\section*{Electrical masking in a linear-ramp gate chain}

A transient voltage pulse on a logic node is \emph{electrically masked} when it dies out in gates whose logic state would let it pass. Two quantities describe the effect: the pulse width that one gate hands on, and the number of identical gates that removes a pulse of given width.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] \emph{Chain.} Identical two-input NAND gates, equally loaded, are numbered $k=1,2,\dots$ Gate $k$ has node $k-1$ as one input and node $k$ as output. Its other input is held at logic 1, so the gate inverts. Wires add no delay.
\item[P2.] \emph{Threshold.} The node voltages $v_k$ lie between the rails $0$ and $V$. A gate reads its input through a sharp threshold at $V/2$. An input standing at $V/2$ is read as its resting logic value.
\item[P3.] \emph{Ramp.} The output voltage is continuous. It moves at a constant rate $S$ toward the rail demanded by the present input, and stops on reaching that rail. The rate is the same for rising and falling. When the demand changes, the output turns at once from the voltage it has reached.
\item[P4.] \emph{Single pulse.} For $t<0$ every node rests at the rail fixed by the logic state. Node 0 is beyond the threshold during $0<t<w_0$ and is read as its resting value at all other times. No other disturbance acts.
\end{enumerate}

The \emph{width} of a pulse is the time its node spends beyond $V/2$, on the side away from the resting rail. An excursion that does not pass $V/2$ has width zero.

The \emph{half-swing delay} $d$ is the time an output needs to go from a rail to the threshold. By P3,
\begin{equation}
d=\frac{V}{2S}.
\label{eq:delay}
\end{equation}
A full swing from rail to rail therefore takes $2d$.

\subsection*{Equation of motion}

Resting levels alternate along the chain, because each gate inverts. Measure each node from its own resting rail, in units of the swing:
\begin{equation}
x_k=\begin{cases}
v_k/V, & \text{node $k$ rests at } 0,\\
1-v_k/V, & \text{node $k$ rests at } V.
\end{cases}
\label{eq:excursion}
\end{equation}
For either polarity, rest is $x_k=0$, the threshold is $x_k=1/2$ and the opposite rail is $x_k=1$.

If $x_{k-1}>1/2$, gate $k$ reads the complement of its resting input and demands $x_k=1$. Otherwise it demands $x_k=0$. By \eqref{eq:delay} the speed of $x_k$ is $S/V=1/(2d)$ in both directions. Hence
\begin{equation}
\frac{\mathrm{d}x_k}{\mathrm{d}t}=\begin{cases}
+\dfrac{1}{2d}, & x_{k-1}>1/2 \text{ and } x_k<1,\\[2ex]
-\dfrac{1}{2d}, & x_{k-1}\le 1/2 \text{ and } x_k>0,\\[2ex]
0, & \text{otherwise.}
\end{cases}
\label{eq:motion}
\end{equation}
The polarity has dropped out, so one equation serves for every gate. The input enters \eqref{eq:motion} through the times at which it crosses the threshold. Two input pulses with the same crossing times thus give the same output, whatever their shapes.

\subsection*{Response of one gate}

Drop the index $k$. Let the input be beyond the threshold for $0<t<w$, and let the output start from $x(0)=0$.

\paragraph{Outward ramp.} While the pulse lasts, the first line of \eqref{eq:motion} applies until the opposite rail is reached. Integration gives
\begin{equation}
x(t)=\min\left(\frac{t}{2d},\,1\right),\qquad 0\le t\le w.
\label{eq:out}
\end{equation}
This function does not decrease, so its largest value is the one at the end of the pulse:
\begin{equation}
p=x(w)=\min\left(\frac{w}{2d},\,1\right).
\label{eq:peak}
\end{equation}

\paragraph{Return ramp.} At $t=w$ the demand reverses. By continuity the output starts back from $p$, and the second line of \eqref{eq:motion} gives
\begin{equation}
x(t)=\max\left(p-\frac{t-w}{2d},\,0\right),\qquad t\ge w.
\label{eq:back}
\end{equation}
So $p$ is the peak of the whole waveform, and the output is at rest again from $t=w+2dp$ on.

\paragraph{Threshold crossings.} If $p\le 1/2$, the output does not pass the threshold. If $p>1/2$, it passes once on each ramp. Setting $x=1/2$ in \eqref{eq:out} gives the leading crossing $t_a$. Setting $x=1/2$ in \eqref{eq:back} gives $t_b-w=2d\,(p-1/2)$ for the trailing crossing $t_b$. Thus
\begin{equation}
t_a=d,\qquad t_b=w+d\,(2p-1).
\label{eq:cross}
\end{equation}
The leading edge is delayed by $d$, the trailing edge by $d\,(2p-1)$. The output width, written $f(w)$, is the interval between the crossings:
\begin{equation}
f(w)=t_b-t_a=w-2d\,(1-p),\qquad p>1/2.
\label{eq:loss}
\end{equation}
The width lost, $2d\,(1-p)$, equals the further time the outward ramp would have needed to reach the opposite rail.

\paragraph{Three ranges of input width.}
\begin{itemize}
\item $w\le d$. By \eqref{eq:peak}, $p=w/(2d)\le 1/2$. There is no crossing, and $f(w)=0$.
\item $d<w<2d$. Now $p=w/(2d)$ lies between $1/2$ and $1$, and the output is a triangle that falls short of the rail. From \eqref{eq:cross}, $t_b=w+(w-d)=2w-d$. The trailing edge is delayed by $w-d$, which is less than $d$. The width is $f(w)=(2w-d)-d=2(w-d)$.
\item $w\ge 2d$. The output reaches the rail, so $p=1$ and $t_b=w+d$. Both edges are delayed by $d$, and $f(w)=w$.
\end{itemize}
Collecting the cases gives the width transfer function of one gate:
\begin{equation}
\boxed{\,f(w)=\begin{cases}
0, & 0\le w\le d,\\
2(w-d), & d<w<2d,\\
w, & w\ge 2d.
\end{cases}\,}
\label{eq:map}
\end{equation}
The branches meet at $f(d)=0$ and $f(2d)=2d$, so $f$ is continuous and nondecreasing. In the middle range $w-f(w)=2d-w>0$. Every pulse with $0<w<2d$ is therefore shortened, and $f$ maps the interval $0\le w<2d$ into itself. On that interval the first two branches combine into
\begin{equation}
f(w)=\max\bigl(0,\;2(w-d)\bigr).
\label{eq:short}
\end{equation}

\subsection*{Iteration along the chain}

By \eqref{eq:out} and \eqref{eq:back}, the output of a gate is beyond the threshold during a single interval, or not at all. By \eqref{eq:motion}, the next gate stays at rest until that interval begins. It then meets the conditions of the single-gate problem, with the origin of time moved to the leading crossing of its input. The width $w_k$ at node $k$ consequently obeys
\begin{equation}
w_k=f(w_{k-1}),\qquad k=1,2,\dots
\label{eq:iterate}
\end{equation}
For $w_0\ge 2d$, \eqref{eq:map} gives $w_k=w_0$ at every node: such a pulse passes any number of gates with its width unchanged.

For $0<w_0<2d$, first omit the cut-off at zero in \eqref{eq:short} and define an auxiliary sequence,
\begin{equation}
y_0=w_0,\qquad y_k=2(y_{k-1}-d).
\label{eq:aux}
\end{equation}
This recurrence has the fixed point $2d$. Subtract both sides from it:
\begin{equation}
2d-y_k=4d-2y_{k-1}=2\,(2d-y_{k-1}).
\label{eq:deficit}
\end{equation}
The shortfall from $2d$ doubles at each step. After $k$ steps it is $2^k(2d-w_0)$, so
\begin{equation}
y_k=2d-2^k\,(2d-w_0).
\label{eq:closed}
\end{equation}
Since $2d-w_0>0$, the sequence lies below $2d$ and decreases without bound.

Now restore the cut-off. The claim is
\begin{equation}
w_k=\max(0,\,y_k).
\label{eq:widths}
\end{equation}
It holds for $k=0$. Suppose that it holds for $k-1$, and distinguish two cases.
\begin{itemize}
\item If $y_{k-1}>0$, then $w_{k-1}=y_{k-1}<2d$. Equations \eqref{eq:short} and \eqref{eq:aux} give $w_k=\max(0,y_k)$.
\item If $y_{k-1}\le 0$, then $w_{k-1}=0$ and $w_k=f(0)=0$. Also $y_k\le -2d<0$ by \eqref{eq:aux}, so $\max(0,y_k)=0$.
\end{itemize}
This proves \eqref{eq:widths} by induction.

\subsection*{Number of gates that removes the pulse}

Let $N$ be the smallest $k$ with $w_k=0$. The count includes the first gate whose output fails to pass the threshold, so $N-1$ gates hand on a pulse of nonzero width. By \eqref{eq:closed} and \eqref{eq:widths},
\begin{equation}
w_k=0
\iff 2^k\,(2d-w_0)\ge 2d
\iff k\ge\log_2\frac{2d}{2d-w_0}.
\label{eq:condition}
\end{equation}
The last step divides by the positive quantity $2d-w_0$ and uses the fact that the logarithm is increasing. With $\lceil z\rceil$ the smallest integer not less than $z$, the result under P1--P4 is
\begin{equation}
\boxed{\,N=\left\lceil\log_2\frac{2d}{2d-w_0}\right\rceil,\qquad 0<w_0<2d.\,}
\label{eq:count}
\end{equation}
For $0<w_0\le d$ the argument of the logarithm exceeds 1 and is at most 2. Then $N=1$, in agreement with the first branch of \eqref{eq:map}. As $w_0$ approaches $2d$ from below, $N$ diverges logarithmically.

\subsection*{Consequences}

\paragraph{Peaks.} For $1\le k\le N$, gate $k$ receives the width $w_{k-1}=y_{k-1}$. Equations \eqref{eq:peak} and \eqref{eq:closed} give its peak excursion,
\begin{equation}
p_k=\frac{w_{k-1}}{2d}=1-2^{k-1}\left(1-\frac{w_0}{2d}\right).
\label{eq:peaks}
\end{equation}
The gap between the peak and the opposite rail doubles from gate to gate. Gate $N$ receives $0<w_{N-1}\le d$, so its output still moves, with $0<p_N\le 1/2$. Gate $N+1$ reads no change, and its output stays at rest.

\paragraph{Timing.} By \eqref{eq:cross}, each gate that hands on the pulse delays its leading edge by $d$. For $k<N$ the crossings at node $k$ are therefore at
\begin{equation}
t_{a,k}=kd,\qquad t_{b,k}=kd+w_k.
\label{eq:times}
\end{equation}

\paragraph{Critical width.} Fix the number of gates at $n\ge 1$ and solve \eqref{eq:condition} for $w_0$. The chain masks the pulse if and only if
\begin{equation}
w_0\le W_n,\qquad W_n=2d\,\bigl(1-2^{-n}\bigr).
\label{eq:critical}
\end{equation}
Thus $W_1=d$, $W_2=3d/2$ and $W_3=7d/4$. With $W_0=0$, the count is $N=n$ for $W_{n-1}<w_0\le W_n$. The $n$th gate widens the masked range by $W_n-W_{n-1}=2^{1-n}d$, and $W_n$ tends to $2d$ from below as $n$ grows.

\paragraph{Critical delay.} Solved for $d$, \eqref{eq:critical} says that $n$ gates mask a given width $w_0$ if and only if
\begin{equation}
d\ge d_n,\qquad d_n=\frac{w_0}{2\,(1-2^{-n})}.
\label{eq:dmin}
\end{equation}

\subsection*{Numerical illustration}

Take a model NAND chain obeying P1--P4, with an assumed half-swing delay $d=30$~ps. A pulse of width $w_0=55$~ps appears at node 0. A full swing takes $2d=60.0$~ps, so $d<w_0<2d$, and the initial shortfall is $2d-w_0=5.0$~ps. Equation \eqref{eq:count} gives
\begin{equation}
N=\bigl\lceil\log_2 12.0\bigr\rceil=\lceil 3.58\rceil=4.
\label{eq:example}
\end{equation}
The peaks follow from \eqref{eq:peaks}, the crossing times from \eqref{eq:times} and the widths from \eqref{eq:widths}:

\begin{center}
\begin{tabular}{cccccc}
\hline
Gate $k$ & $w_{k-1}$ (ps) & $p_k$ & $t_{a,k}$ (ps) & $t_{b,k}$ (ps) & $w_k$ (ps)\\
\hline
1 & 55.0 & 0.917 & 30.0 & 80.0 & 50.0\\
2 & 50.0 & 0.833 & 60.0 & 100.0 & 40.0\\
3 & 40.0 & 0.667 & 90.0 & 110.0 & 20.0\\
4 & 20.0 & 0.333 & none & none & 0\\
\hline
\end{tabular}
\end{center}

The input width lies between the critical widths $W_3=52.50$~ps and $W_4=56.25$~ps, so \eqref{eq:critical} gives the same count. By \eqref{eq:dmin}, three gates would mask this pulse if their delay were at least $d_3=31.43$~ps. At the assumed delay, the third gate still hands on a pulse of 20.0~ps, which is shorter than $d$. The output of the fourth gate then turns back at 0.333 of the swing, short of the threshold, and the output of a fifth gate stays at rest.

The plot below shows the outputs $x_k(t)$ of the first four gates for $d=30$~ps and $w_0=55$~ps. Each triangle starts when the preceding node passes the threshold and turns back when that node returns through it. The gap between the peak and the opposite rail $x_k=1$ doubles from gate to gate, so the time spent beyond the threshold shrinks until the fourth output no longer reaches it.

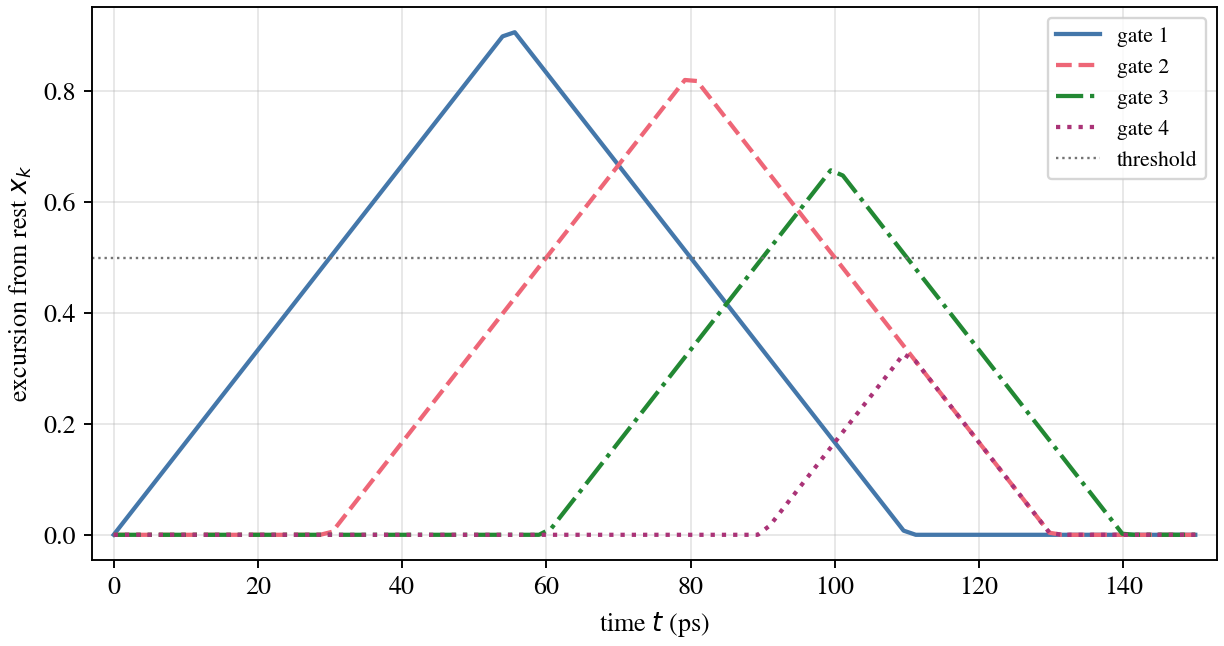

